A single electron bound to a bare nucleus is a problem that relativistic quantum mechanics solves exactly: the Dirac equation gives its energy, $E_D$. Simpler equations give a somewhat different energy, $E$. To judge them from hydrogen to the heaviest elements, one plots the error as a percentage of the exact value. The figure does this for the lowest state, 1s, and for the next s state, 2s, with the nucleus treated as a point.

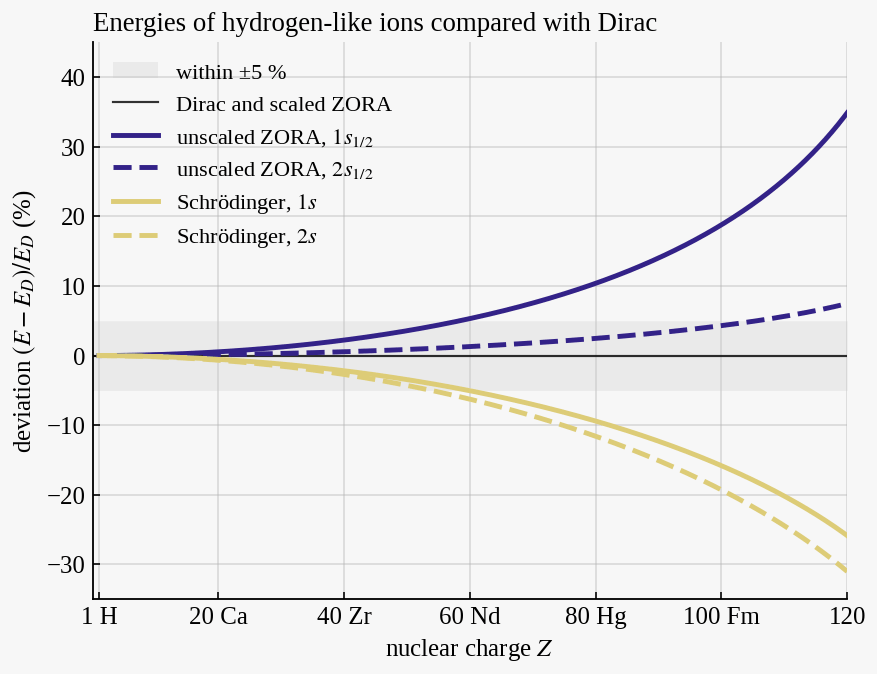

**1. Find the zero line and the sign**

The horizontal line at 0 is the Dirac result itself, whatever the nuclear charge $Z$. The binding energy grows enormously from left to right, but the division by $E_D$ removes that growth and leaves only the error.

Bound energies are negative, so the sign needs a quick test. Suppose $E_D=-100$ and an approximation gives $-110$. Then

$$\frac{-110-(-100)}{-100}=+10\,\%.$$

Above the line, the electron is bound too strongly; below it, too weakly. The yellow curves, from the non-relativistic Schrödinger equation, therefore show how much binding is lost when relativity is left out. The dark blue curves belong to ZORA, the "zeroth-order regular approximation", which includes relativity in a simplified form.

**2. Use the band as a ruler**

The grey band marks errors of up to 5 %. Follow the solid yellow curve from the left until it leaves the band, and read the element below that point. Then do the same with the solid dark blue curve. The two exits lie almost above each other.

So for the 1s energy, unscaled ZORA reaches the 5 % limit at about the same nuclear charge as a theory with no relativity at all. It has replaced binding that is too weak by binding that is too strong, with an error of similar size. Further right it is even the worse of the two.

**3. Compare solid with dashed**

Now go to mercury, $Z=80$, and look at the dashed 2s curves. Schrödinger is off by about 11.5 %, ZORA by only about 2.5 %. Here ZORA removes nearly four fifths of the error.

Notice also how the dashed curves lie relative to the solid ones. In dark blue, dashed is much closer to zero than solid; in yellow, it is farther away. The two errors must depend on different things.

- The relativistic effect arises mainly close to the nucleus, where the electron is fast. A 2s electron still goes there, although its total binding is only about a quarter of that of 1s. Relative to this smaller binding, the effect is slightly larger.
- ZORA treats the strong attraction near the nucleus well. What it neglects is the electron's total energy compared with $2mc^2$, twice the electron's rest energy. With a quarter of the binding, the relative error is also about a quarter, as long as $Z$ is not too large.

**4. Turn a height into an energy**

For a point nucleus this second statement is exact: the height $h$ of a dark blue curve, written as a fraction, equals the ZORA binding energy divided by $2mc^2=1022$ keV. An error curve thus also tells you the energy itself.

Try it for 1s at mercury. The solid dark blue curve stands at about 10.5 %, so ZORA binds the electron by

$$0.105\times1022\ \text{keV}\approx107\ \text{keV}.$$

This is too large by the factor $1+h$, so the Dirac value is

$$\frac{107\ \text{keV}}{1.105}\approx97\ \text{keV}.$$

The full calculation gives 96 keV. The same division by $1+h$ is what "scaled ZORA" does, and it explains why that method shares the black line with Dirac. The perfect agreement is special to one electron and a point nucleus. With other electrons present, or a nucleus of finite size, scaling is a good correction but no longer exact.

**5. Check how fast the error grows**

For light nuclei all four errors grow as $Z^2$: twice the charge, four times the error. Test this on the solid curves between $Z=60$ and $Z=120$. The yellow error grows about fivefold, the dark blue one more than sixfold. A rule fitted to light elements would therefore underestimate the errors on the right.

**6. Decide what "negligible" means**

At calcium, $Z=20$, all four curves are within 1 % of zero and can hardly be told apart from the line. Is that negligible? The 1s binding energy there is about $13.6\ \text{eV}\times20^2=5440$ eV. An error of half a percent is

$$0.005\times5440\ \text{eV}\approx27\ \text{eV},$$

several times the energy of a typical chemical bond. For a rough core energy this is small; for an X-ray line to be placed within 1 eV, it is not.

The scale is now set. At the 1 % level, relativity can be ignored up to about calcium. At the 5 % level, the limit for 1s is the element you found in step 2. Beyond it relativity is a large effect, and for 1s the scaling of ZORA matters as much as relativity itself. For 2s, unscaled ZORA stays inside the band until just past fermium.